\section{Valence splitting and linear polarisation under anisotropic $c$-plane strain}

\subsection{Model and conventions}

In a wurtzite crystal let $z$ lie along $c$, and let $x$ and $y$ be fixed orthogonal crystal axes in the basal plane. Angles are counted from $x$ towards $y$. At the zone centre the two upper valence bands are built from the $p$-like states $X$ and $Y$, with spin $\sigma=\pm1$ along $c$. The $p_z$-like band is taken as remote: its coupling to $X$ and $Y$, through spin--orbit interaction and through the shears $\varepsilon_{xz}$ and $\varepsilon_{yz}$, is dropped. Strain enters to first order.

For an in-plane displacement $(u_x,u_y)$ the tensor strain and the engineering shear strain are
\begin{equation}
\varepsilon_{ij}=\tfrac12\left(\partial_i u_j+\partial_j u_i\right),\qquad
\gamma_{xy}=\partial_x u_y+\partial_y u_x .
\label{eq:def}
\end{equation}
A line element at angle $\beta$ then has the extension
\begin{equation}
e(\beta)=\varepsilon_{xx}\cos^2\beta+\varepsilon_{yy}\sin^2\beta+\gamma_{xy}\sin\beta\cos\beta .
\label{eq:ext}
\end{equation}

Under the point group $C_{6v}$ the symmetric products of the doublet $(X,Y)$ contain the representation $E_2$ once. The traceless part of the in-plane strain belongs to $E_2$ and therefore enters with a single constant $d_5$. In the basis $(X,Y)$,
\begin{equation}
H_\sigma=E_0\,\mathbf 1+2d_5\left(\boldsymbol\varepsilon-\tfrac12\,\mathrm{tr}\,\boldsymbol\varepsilon\,\mathbf 1\right)
+\sigma\Delta_2\begin{pmatrix}0&-i\\ i&0\end{pmatrix},
\label{eq:H}
\end{equation}
where $\boldsymbol\varepsilon$ is the $2\times2$ in-plane strain tensor, $\Delta_2$ is the spin--orbit parameter, and $E_0$ collects the terms common to both bands.

The setting is a model film of the InN type on a miscut substrate. It has relaxed by different amounts along two perpendicular directions that do not coincide with $x$ and $y$. Its given strains are $\varepsilon_{xx}=-0.20\,\%$, $\varepsilon_{yy}=-0.26\,\%$ and $\gamma_{xy}=0.08\,\%$. The band parameters are assumed: $\Delta_2=2$~meV and $d_5=-3$~eV. The energies and polarisations below are those of this model.

\subsection{An attempt that is wrong}

\textbf{This attempt contains an error, and its result is wrong.} To find the principal strains, the three given strains are arranged in a matrix,
\begin{equation}
\boldsymbol\varepsilon=\begin{pmatrix}\varepsilon_{xx}&\gamma_{xy}\\ \gamma_{xy}&\varepsilon_{yy}\end{pmatrix}
\qquad\text{(wrong)},
\label{eq:bad}
\end{equation}
and the axes are rotated until it is diagonal. The difference of its eigenvalues is
\begin{equation}
s_{\mathrm w}=\sqrt{(\varepsilon_{xx}-\varepsilon_{yy})^2+4\gamma_{xy}^2}
\qquad\text{(wrong)},
\label{eq:sbad}
\end{equation}
which gives $s_{\mathrm w}=0.171\,\%$. In the rotated axes the strain term of Eq.~\eqref{eq:H} becomes $\pm d_5s_{\mathrm w}$ on the diagonal, and the two bands appear to be separated by
\begin{equation}
\delta E_{\mathrm w}=2\sqrt{\Delta_2^2+d_5^2s_{\mathrm w}^2}=11.0~\text{meV}
\qquad\text{(wrong)}.
\label{eq:Ebad}
\end{equation}

\subsection{The symptom}

The same film can be described in axes $x'$ and $y'$ turned by $\pi/4$. By Eq.~\eqref{eq:ext}, the difference of the normal strains in these axes is
\begin{equation}
\varepsilon_{x'x'}-\varepsilon_{y'y'}=e(\pi/4)-e(3\pi/4)=\gamma_{xy}.
\end{equation}
Equation~\eqref{eq:ext} also shows that, in any pair of axes, the engineering shear is the extension at $+\pi/4$ minus that at $-\pi/4$. Seen from $x'$, these two directions are $y$ and $x$, so
\begin{equation}
\gamma_{x'y'}=\varepsilon_{yy}-\varepsilon_{xx}.
\end{equation}
With these components the procedure of the attempt gives a strain difference of $0.144\,\%$ and a splitting of 9.53~meV, in place of 11.0~meV. One film has been assigned two splittings by a mere change of axes. An energy difference cannot depend on that choice, so the procedure is faulty.

\subsection{The faulty line}

The fault is in Eq.~\eqref{eq:bad}. Its off-diagonal elements are engineering shears, whereas the rotation law of a tensor and the Hamiltonian \eqref{eq:H} both require $\varepsilon_{xy}$. Equation~\eqref{eq:def} gives $\varepsilon_{xy}=\gamma_{xy}/2$, so the line must read
\begin{equation}
\boldsymbol\varepsilon=\begin{pmatrix}\varepsilon_{xx}&\gamma_{xy}/2\\ \gamma_{xy}/2&\varepsilon_{yy}\end{pmatrix}.
\label{eq:good}
\end{equation}

\subsection{The mended derivation}

Let axis 1 be the principal axis of the larger in-plane strain and axis 2 the one perpendicular to it, with $s=\varepsilon_1-\varepsilon_2>0$. The eigenvalues of Eq.~\eqref{eq:good} differ by
\begin{equation}
s=\sqrt{(\varepsilon_{xx}-\varepsilon_{yy})^2+\gamma_{xy}^2}.
\label{eq:s}
\end{equation}
The turn by $\pi/4$ exchanges the two squares under the root and leaves $s$ unchanged, so the symptom is gone. If axis 1 lies at angle $\theta$, rotating the diagonal tensor back to $x$ and $y$ gives
\begin{equation}
\varepsilon_{xx}-\varepsilon_{yy}=s\cos2\theta,\qquad \gamma_{xy}=s\sin2\theta .
\label{eq:theta}
\end{equation}

A rotation in the plane leaves the antisymmetric spin--orbit matrix in Eq.~\eqref{eq:H} unchanged. In the basis $(X_1,X_2)$ of $p$-like states along the principal axes,
\begin{equation}
H_\sigma-E_0\mathbf 1=h_\sigma=\begin{pmatrix}d_5s&-i\sigma\Delta_2\\ i\sigma\Delta_2&-d_5s\end{pmatrix}.
\end{equation}
Squaring this matrix gives
\begin{equation}
h_\sigma^2=R^2\,\mathbf 1,\qquad R=\sqrt{\Delta_2^2+d_5^2s^2}.
\end{equation}
Since $h_\sigma$ has zero trace, its eigenvalues are $+R$ and $-R$ for either spin, and the splitting is
\begin{equation}
\delta E=2\sqrt{\Delta_2^2+d_5^2s^2}.
\label{eq:split}
\end{equation}

The projectors on the upper and lower band are
\begin{equation}
P_\pm=\tfrac12\left(\mathbf 1\pm h_\sigma/R\right).
\end{equation}
Let the conduction-band edge be $s$-like, with equal momentum matrix elements to $X_1$ along axis 1 and to $X_2$ along axis 2. Light polarised along axis 1 or 2 then couples to a valence band in proportion to the corresponding diagonal element of $P_\pm$. These elements are the same for both spins. The degree of linear polarisation is therefore
\begin{equation}
\rho_\pm=\frac{I_1-I_2}{I_1+I_2}=\pm\frac{d_5s}{\sqrt{\Delta_2^2+d_5^2s^2}} .
\label{eq:rho}
\end{equation}
Its magnitude is equal for the two bands and its sign is opposite. When $x$ and $y$ are themselves the principal axes, $|s|=|\varepsilon_{xx}-\varepsilon_{yy}|$, and the magnitude of Eq.~\eqref{eq:rho} is the degree of polarisation between $x$ and $y$.

\subsection{Size of the error in the film}

Inserting Eq.~\eqref{eq:theta} into Eq.~\eqref{eq:sbad} gives
\begin{equation}
\frac{s_{\mathrm w}}{s}=\sqrt{1+3\sin^22\theta}.
\end{equation}
The slip has no effect on $s$ when $x$ and $y$ are principal axes, and it doubles $s$ when they lie at $\pi/4$ to them. Unless $\theta$ is a multiple of $\pi/4$, the slip also misplaces axis 1, because the matrix \eqref{eq:bad} yields $\tan2\theta_{\mathrm w}=2\tan2\theta$. For the model film the two calculations compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong & Mended\\
\hline
Principal strain difference (\%) & 0.171 & 0.100\\
Angle of axis 1 from $x$ (degrees) & 34.7 & 26.6\\
Band splitting (meV) & 11.0 & 7.21\\
Degree of polarisation $|\rho_\pm|$ & 0.932 & 0.832\\
\hline
\end{tabular}
\end{center}

The slip raises the splitting by 3.79~meV, which is 52.6\,\% of the mended value. It raises the degree of polarisation by 0.0996 and turns the predicted polarisation axes by 8.16 degrees. Since $d_5$ is negative in this model, Eq.~\eqref{eq:rho} makes the transition from the upper valence band, which has the lower photon energy, polarised mainly along axis 2, and the transition from the lower valence band mainly along axis 1.

The angle $\theta$ of axis 1 from $x$ is varied in the figure, which shows the wrong and the mended band splitting at fixed $s=0.100\,\%$, $\Delta_2=2$~meV and $d_5=-3$~eV. The mended splitting stays the same at every angle, whereas the wrong one agrees with it only when $x$ and $y$ are principal axes and rises to 12.6~meV at $\theta=\pi/4$.

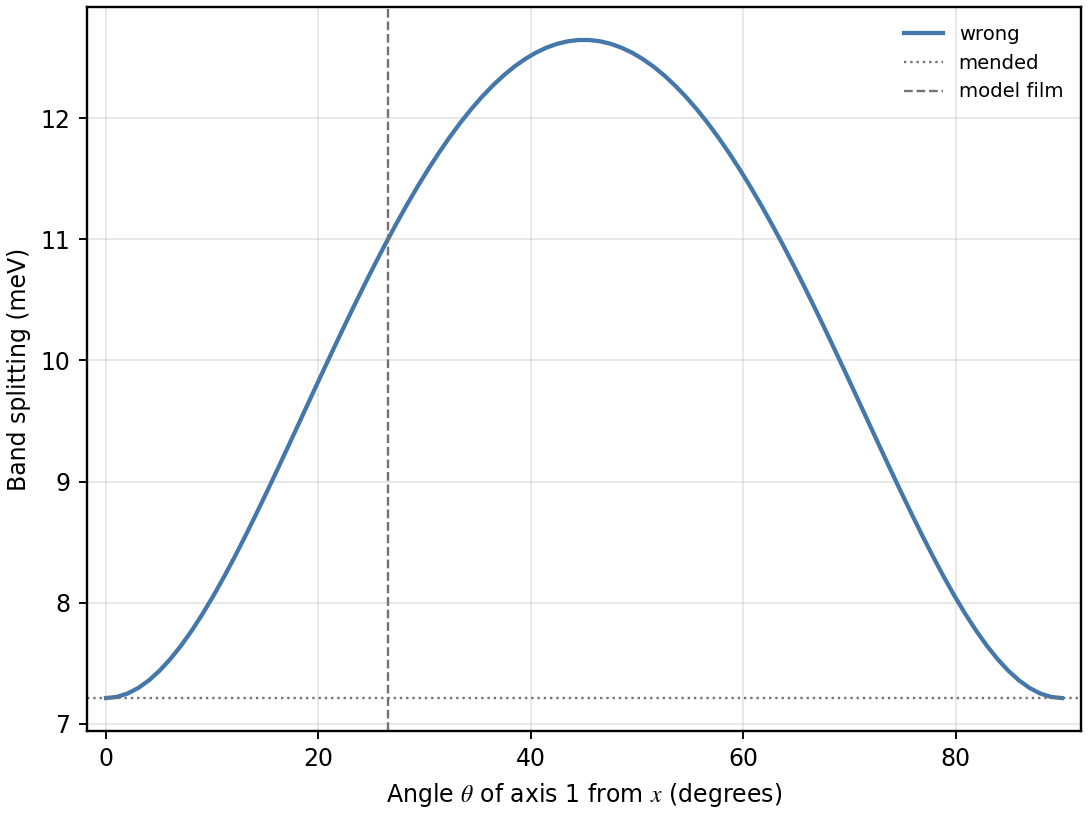

